# One image, one mode, or the larger of the two

A flash of light warms the front face of a slab of thickness $L$, and we record the temperature of the rear face. From how fast it rises we get the thermal diffusivity $a$. The ideal case has instant heating at the very surface, insulated faces and constant properties. Its exact solution can be written as two different infinite series, and today I want to keep only one exponential. Which series should it come from?

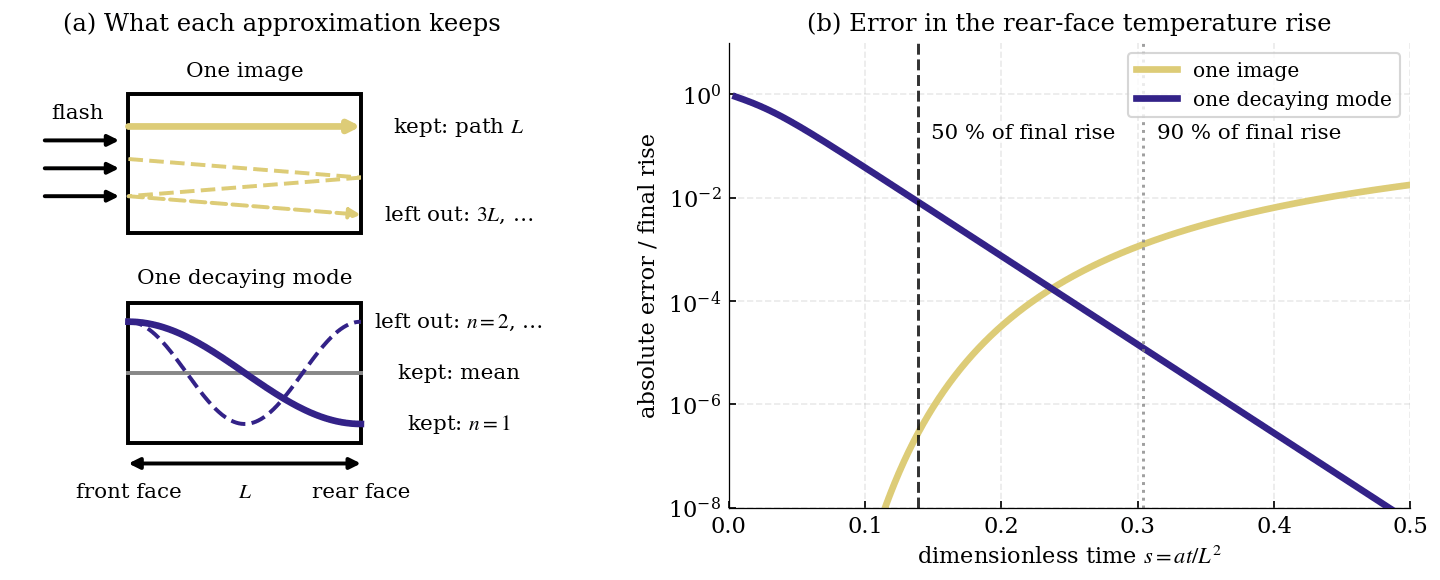

Start with the drawings on the left. In the upper one, heat crosses the slab directly, along the solid yellow arrow. The dashed path returns to the front and crosses again, and we leave it out. In the lower one, the temperature profile is a mean plus cosines that die away. We keep the mean and the longest cosine.

With $s = at/L^2$ as dimensionless time, the rear-face rise, as a fraction of its final value, is then either

$$V_{\text{image}} = \frac{2}{\sqrt{\pi s}}\,e^{-1/(4s)} \qquad\text{or}\qquad V_{\text{mode}} = 1 - 2e^{-\pi^2 s}.$$

**The image: best early**

Go to the right-hand panel and follow the black dashed line, where the rear has reached half its final rise. This is the usual moment for reading off a diffusivity. Count the decades between the blue curve and the yellow one. That is what you gain by choosing the image here.

The reason is in the upper drawing. The shortest path left out is three times as long as the one kept, and spreading heat is suppressed by the exponential of distance squared. The exponent is therefore nine times as large: $9/(4s)$ instead of $1/(4s)$. At small $s$ that is ruinous for the long path. As $s$ grows the penalty fades, and the yellow curve climbs.

**The mode: best late, and easy to invert**

Now the blue curve. Beyond its bend at the far left it is straight on this logarithmic scale, so a single exponential dominates the error. Which one? The line passes $10^{-4}$ near $s = 0.25$ and $10^{-8}$ near $s = 0.485$. That is four decades in 0.235, or 17 decades per unit of $s$. Multiply by $\ln 10$ and you have a decay rate of about 39.

A cosine with $n$ half-waves across the slab decays at the rate $n^2\pi^2$. For $n=2$ that is 39.5. So the slope identifies the culprit: it is the dashed cosine in the lower drawing.

The mode has another attraction: you can solve it for time with one logarithm. Setting $V_{\text{mode}} = 1/2$ gives $s = (\ln 4)/\pi^2 = 0.1405$. What does that convenience cost? At the dashed line the blue error is about 0.008. Near half rise, $V$ climbs by about 0.65 per unit of $\ln t$, so the timing is off by $0.008/0.65$, or about 1.2 per cent. Since $a = sL^2/t$, the diffusivity is off by the same fraction. For a quick estimate you may accept that. If you time the 90 per cent level instead, at the dotted line, the order of the curves has reversed, and the simple logarithm is also the more accurate choice.

**The larger of the two: best for a whole curve**

Suppose you want to fit the entire rise. You could use the image up to the crossing and the mode after it. But would the two pieces join? Panel (b) can't tell you, because it shows absolute errors. Two curves with equal errors could lie on opposite sides of the truth, and then the patched curve would jump.

The signs are in panel (a). Look at the rear face, the right edge of each box. In the upper box, the omitted path delivers heat there, so the image alone is too cold. In the lower box, see where the dashed cosine ends: above the grey mean line. Leaving it out makes the rear too cold as well. The higher cosines alternate in sign at that face, but each is weaker than the one before, so their sum keeps the sign of $n=2$.

Both approximations therefore lie below the exact curve, at every time. Two things follow. Where their errors are equal, their values are equal, so the pieces meet without a jump. And whichever approximation is larger must be the closer one. You don't even have to remember where to switch:

$$V \approx \max\left(V_{\text{image}},\,V_{\text{mode}}\right).$$

How good is it? Before the crossing the yellow error is still growing, and after it the blue error is shrinking. The worst error over the whole rise is thus the height of the crossing itself. Read it off the axis, and compare it with a detector whose noise is one thousandth of the final rise. The detector would not notice the difference.

So for a precise half-rise time, take the image. For late times, or an answer by hand, take the mode. For a fit to the full record, compute both and keep the larger. The slope changes slightly where they meet. To make that kink far smaller, add the $3L$ path to the image and leave the mode as it is. Every path delivers heat, so the longer image sum still lies below the exact curve, and the larger value is still the closer one.